# The Nernst diffusion layer and the steady reversible voltammogram

The couple is $\mathrm{O} + n e^- \rightleftharpoons \mathrm{R}$. This guide derives the steady current as a function of potential, first with both partners dissolved, then for copper deposition, where the product is the solid metal. Cover the text below each **Predict** question until you have an answer.

## 1. Premises and conventions

- The current $i$ is positive for reduction. The electrode area is $A$.
- The coordinate $z$ points from the electrode, at $z=0$, into the solution.
- An asterisk marks a bulk concentration, and $c(0)$ is the concentration at the electrode surface, uniform over the electrode.
- The state is steady. Dissolved species move by diffusion with constant coefficients $D$ and by convection. Migration contributes nothing to their flux, and they do not react within the solution.
- Electron transfer is at equilibrium at the surface, so the Nernst equation holds with the surface concentrations.
- Activity coefficients are constant and are contained in the formal potential $E^{0\prime}$.
- $E$ is the electrode potential without ohmic drop. $T$ is the temperature, $F$ the Faraday constant and $R$ the gas constant. As a subscript, $\mathrm{R}$ means the reduced species.

## 2. From a curved profile to one length

At a wall that no liquid crosses, the normal velocity is zero. The flux of O into the surface is therefore purely diffusive, and each mole of O takes up $n$ moles of electrons:

$$i = nFA\,D_\mathrm{O}\left.\frac{dc_\mathrm{O}}{dz}\right|_{0}.$$

Draw the tangent to the concentration profile at $z=0$. The distance at which it reaches the bulk value defines the Nernst layer thickness $\delta$:

$$\left.\frac{dc}{dz}\right|_{0} = \frac{c^*-c(0)}{\delta}.$$

With the mass-transfer coefficient $m = D/\delta$, the current becomes

$$i = nFA\,m_\mathrm{O}\,[c_\mathrm{O}^*-c_\mathrm{O}(0)].$$

**Predict:** What must be true of $\delta$ if this is to be a linear law in $c_\mathrm{O}(0)$?

It must not depend on the concentrations. The definition alone does not ensure that, so the transport problem has to be solved. We do so for two geometries.

## 3. Thickness in laminar forced convection

Take a flat electrode that is at rest or turns rigidly in its own plane. By the no-slip condition, the liquid at the surface moves with the wall. For both kinds of wall motion, the lateral velocity there has zero lateral divergence. Continuity of an incompressible liquid then requires $\partial v_z/\partial z = 0$ at $z=0$. Since $v_z$ itself also vanishes there, its Taylor series has no constant or linear term.

We take a steady laminar flow towards the wall for which

$$v_z = -a z^2, \qquad a>0,$$

holds throughout the region where the concentration varies, with the same $a$ over the whole electrode. The coefficient $a$ belongs to the flow and is the same for every dissolved species.

We look for a concentration that depends on $z$ alone. Lateral convection then drops out, and the steady balance $v_z\,c' = D\,c''$ reads

$$D\,c'' = -a z^2 c'.$$

**Predict:** This is a first-order equation for $c'$. Which factor turns it into a total derivative?

The factor is $\exp[a z^3/(3D)]$, because

$$\frac{d}{dz}\left[c'\,e^{a z^3/(3D)}\right] = \left(c''+\frac{a z^2}{D}c'\right)e^{a z^3/(3D)} = 0.$$

The bracket keeps its value at $z=0$, hence

$$c'(z) = c'(0)\,e^{-a z^3/(3D)}.$$

Integrate from the surface to the bulk and substitute $z = (3D/a)^{1/3}u$:

$$c^*-c(0) = c'(0)\left(\frac{3D}{a}\right)^{1/3}\int_0^\infty e^{-u^3}du.$$

With $t=u^3$ the integral becomes $\tfrac13\int_0^\infty t^{-2/3}e^{-t}dt = \tfrac13\Gamma(\tfrac13) = \Gamma(\tfrac43)$. Comparison with the definition of $\delta$ gives

$$\delta = \Gamma(\tfrac43)\left(\frac{3D}{a}\right)^{1/3}.$$

No concentration appears in $\delta$, so the linear law holds.

**Predict:** Has the true profile reached the bulk value at $z=\delta$?

It has not. In the scaled coordinate, $z=\delta$ is $u=\Gamma(\tfrac43)$, and the fraction of the difference $c^*-c(0)$ covered up to there is

$$\frac{1}{\Gamma(\tfrac43)}\int_0^{\Gamma(4/3)}e^{-u^3}du,$$

which equals 0.853. The layer edge is the end of a tangent, and the liquid inside it moves.

**Predict:** Two species share the same flow. Is $m_\mathrm{R}/m_\mathrm{O}$ equal to $D_\mathrm{R}/D_\mathrm{O}$?

That would follow if both had the same $\delta$. Here $\delta$ grows as $D^{1/3}$, so $m=D/\delta$ grows as $D^{2/3}$:

$$\frac{m_\mathrm{R}}{m_\mathrm{O}} = \left(\frac{D_\mathrm{R}}{D_\mathrm{O}}\right)^{2/3}.$$

## 4. Thickness at a microelectrode

Now let the liquid be at rest, and let the electrode be a hemisphere of radius $r_0$ on an insulating plane that bounds a half-space of solution. A concentration that depends on the distance $r$ from the centre alone has no flux into the plane, so it satisfies the condition there. The steady diffusion equation is

$$\frac{d}{dr}\left(r^2\frac{dc}{dr}\right)=0.$$

Thus $r^2\,dc/dr$ is a constant $K$, and $c = c^*-K/r$. The surface condition $c(r_0)=c(0)$ fixes $K = r_0[c^*-c(0)]$, so

$$c(r) = c^*-[c^*-c(0)]\frac{r_0}{r}.$$

**Predict:** What is $\delta$ now?

The gradient at the surface is $[c^*-c(0)]/r_0$. Hence $\delta=r_0$ and $m=D/r_0$. This thickness is set by geometry and is the same for both species, so $m_\mathrm{R}/m_\mathrm{O}=D_\mathrm{R}/D_\mathrm{O}$.

Both cases can be written together:

$$\frac{m_\mathrm{R}}{m_\mathrm{O}} = \left(\frac{D_\mathrm{R}}{D_\mathrm{O}}\right)^{s},$$

with $s=\tfrac23$ for the laminar flow of section 3 and $s=1$ for the microelectrode.

## 5. Currents as a measure of surface concentrations

Let both O and R be dissolved. The R formed at the surface leaves it by diffusion, so $i = -nFA\,D_\mathrm{R}\,c_\mathrm{R}'(0)$. Inserting the layer thickness of R gives

$$i = nFA\,m_\mathrm{R}\,[c_\mathrm{R}(0)-c_\mathrm{R}^*].$$

**Predict:** Which surface concentrations give the largest reduction current and the largest oxidation current?

A concentration cannot be negative. The reduction current is bounded by $c_\mathrm{O}(0)=0$, and the oxidation current by $c_\mathrm{R}(0)=0$. The two limiting currents are

$$i_{l,c} = nFA\,m_\mathrm{O}c_\mathrm{O}^*, \qquad i_{l,a} = -nFA\,m_\mathrm{R}c_\mathrm{R}^*.$$

The anodic one carries a minus sign in our convention. Subtracting the flux laws from these limits yields

$$c_\mathrm{O}(0) = \frac{i_{l,c}-i}{nFA\,m_\mathrm{O}}, \qquad c_\mathrm{R}(0) = \frac{i-i_{l,a}}{nFA\,m_\mathrm{R}}.$$

Each surface concentration is thus proportional to the distance of the current from one of its limits.

## 6. The voltammogram with a dissolved product

The Nernst equation at the surface is

$$E = E^{0\prime}+\frac{RT}{nF}\ln\frac{c_\mathrm{O}(0)}{c_\mathrm{R}(0)}.$$

**Predict:** After inserting the two surface concentrations, which factors cancel, and which one remains besides the currents?

The factor $nFA$ cancels. The coefficient $m_\mathrm{O}$ stands in the denominator of the numerator, and $m_\mathrm{R}$ in that of the denominator, so the ratio $m_\mathrm{R}/m_\mathrm{O}$ remains:

$$E = E_{1/2}+\frac{RT}{nF}\ln\frac{i_{l,c}-i}{i-i_{l,a}},$$

$$E_{1/2} = E^{0\prime}+\frac{RT}{nF}\ln\frac{m_\mathrm{R}}{m_\mathrm{O}} = E^{0\prime}+\frac{sRT}{nF}\ln\frac{D_\mathrm{R}}{D_\mathrm{O}}.$$

To obtain the current at a given potential, set $\theta = \exp[nF(E-E_{1/2})/RT]$. Then $\theta\,(i-i_{l,a}) = i_{l,c}-i$, and collecting the terms in $i$ gives

$$i = \frac{i_{l,c}+\theta\,i_{l,a}}{1+\theta}.$$

For $E$ far below $E_{1/2}$, $\theta\to0$ and $i\to i_{l,c}$. For $E$ far above it, $\theta\to\infty$ and $i\to i_{l,a}$. The curve runs between two plateaus.

**Predict:** What is the current at $E=E_{1/2}$?

There $\theta=1$, so $i=(i_{l,c}+i_{l,a})/2$, halfway between the plateaus. Reversing the sign of $E-E_{1/2}$ replaces $\theta$ by $1/\theta$, and the two currents add up to $i_{l,c}+i_{l,a}$. The wave is therefore point-symmetric about its midpoint, where the slope is

$$\left.\frac{di}{dE}\right|_{E_{1/2}} = -\frac{nF}{4RT}\,(i_{l,c}-i_{l,a}).$$

If the bulk contains no R, then $i_{l,a}=0$. The logarithm is $\ln 3$ at one quarter of the plateau and $-\ln 3$ at three quarters, so

$$E_{1/4}-E_{3/4} = \frac{RT}{nF}\ln 9.$$

## 7. Copper deposition: the product is the electrode

Now consider a flat copper film in a stirred sulfate solution:

$$\mathrm{Cu^{2+}}+2e^-\rightleftharpoons\mathrm{Cu}.$$

Here $n=2$. The transport premises stay as in sections 1 and 3. Two premises are added: the deposit is pure copper with unit activity, and the advance or retreat of its surface is left out of the flux balance.

**Predict:** Which part of the derivation in section 6 no longer applies?

The flux law for R does not apply, because the product does not diffuse away. With it go $m_\mathrm{R}$, $c_\mathrm{R}(0)$ and the anodic limiting current. The flux law for the dissolved ion survives. Writing $c$ for the $\mathrm{Cu^{2+}}$ concentration and $i_l = 2FA\,m\,c^*$, we have

$$\frac{c(0)}{c^*} = 1-\frac{i}{i_l}.$$

With unit activity in place of $c_\mathrm{R}(0)$, the Nernst equation needs the standard concentration $c^\circ = 1$ mol/L to make its argument a pure number:

$$E = E^{0\prime}+\frac{RT}{2F}\ln\frac{c(0)}{c^\circ}.$$

Here $E^{0\prime}$ is the formal potential of the $\mathrm{Cu^{2+}/Cu}$ couple. At zero current, $c(0)=c^*$, which defines the equilibrium potential

$$E_\mathrm{eq} = E^{0\prime}+\frac{RT}{2F}\ln\frac{c^*}{c^\circ}.$$

Subtracting the last two equations and inserting the flux law gives the deposition wave:

$$E = E_\mathrm{eq}+\frac{RT}{2F}\ln\left(1-\frac{i}{i_l}\right),$$

$$i = i_l\left[1-e^{2F(E-E_\mathrm{eq})/RT}\right].$$

**Predict:** Sketch this curve on both sides of $E_\mathrm{eq}$. Is there a second plateau, and is there a point of inflection?

Below $E_\mathrm{eq}$ the exponential dies out and $i$ approaches $i_l$. Above $E_\mathrm{eq}$ the current is negative, and its magnitude grows exponentially. Within the premises there is no anodic plateau, since the metal at the surface does not run out. The second derivative,

$$\frac{d^2i}{dE^2} = -i_l\left(\frac{2F}{RT}\right)^2e^{2F(E-E_\mathrm{eq})/RT},$$

is negative at every potential, so there is no inflection and no centre of symmetry.

**Predict:** Does the potential at half the plateau still stay fixed when the bulk concentration changes?

Setting $i=i_l/2$ gives

$$E_h = E_\mathrm{eq}-\frac{RT}{2F}\ln2 = E^{0\prime}+\frac{RT}{2F}\ln\frac{c^*}{2c^\circ}.$$

If $c^*$ is multiplied by $\lambda$, then $E_h$ shifts by $(RT/2F)\ln\lambda$. In contrast, $E_{1/2}$ for the dissolved product contains no bulk concentration.

The quarter points also move closer together. The logarithms are now $\ln\tfrac34$ and $\ln\tfrac14$, so

$$E_{1/4}-E_{3/4} = \frac{RT}{2F}\ln3.$$

Because $\ln9=2\ln3$, this is half the separation for a dissolved product with the same $n$ and no R in the bulk.

Copper deposition is compared here with a reduction to a dissolved product, for $n=2$, no R in the bulk and 298 K. Each current is divided by its cathodic plateau value and plotted against the potential measured from its own half-plateau point, $E_h$ or $E_{1/2}$. The deposition wave passes between the two quarter lines in half the potential interval, then crosses zero and becomes anodic, while the current for the dissolved product stays positive.

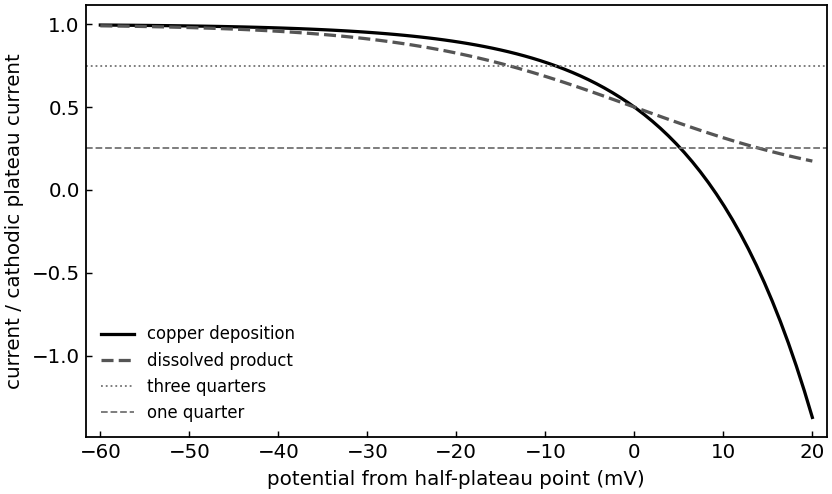

## 8. Numerical illustration

A flat copper film faces a stirred sulfate solution at 298 K with a bulk $\mathrm{Cu^{2+}}$ concentration of 50 mol/m³. For this model system we assume a diffusion coefficient of 6 × 10⁻¹⁰ m²/s and a flow coefficient $a$ of 5 × 10⁵ m⁻¹ s⁻¹. We write $j=i/A$ for the current density.

**Step 1: transport.** The thickness formula of section 3 gives $\delta$ = 13.7 µm. Then $m=D/\delta$ is 4.38 × 10⁻⁵ m/s, and the limiting current density $j_l=2Fmc^*$ is 42.3 mA/cm².

**Step 2: potential scale.** The factor $RT/2F$ is 12.8 mV. Half the plateau current is reached at $E_h-E_\mathrm{eq}$ = −8.90 mV. Relative to the formal potential, $E_h-E^{0\prime}$ is −47.4 mV. The separation $E_{1/4}-E_{3/4}$ is 14.1 mV, whereas a dissolved product with $n=2$ and no R in the bulk would give 28.2 mV.

**Step 3: two potentials.** Move the electrode 10 mV below $E_\mathrm{eq}$, then the same distance above it.

**Predict:** Will the two current densities have equal magnitudes?

The exponential law gives:

| $E-E_\mathrm{eq}$ (mV) | $c(0)$ (mol/m³) | $j$ (mA/cm²) |
|---|---|---|
| −10.0 | 22.9 | 22.9 |
| 10 | 109 | −49.9 |

The magnitudes differ. Below equilibrium, the deposition current is more than half of $j_l$ and remains bounded by it. Above equilibrium, the dissolution current exceeds $j_l$ in magnitude, because the surface concentration is more than twice the bulk value.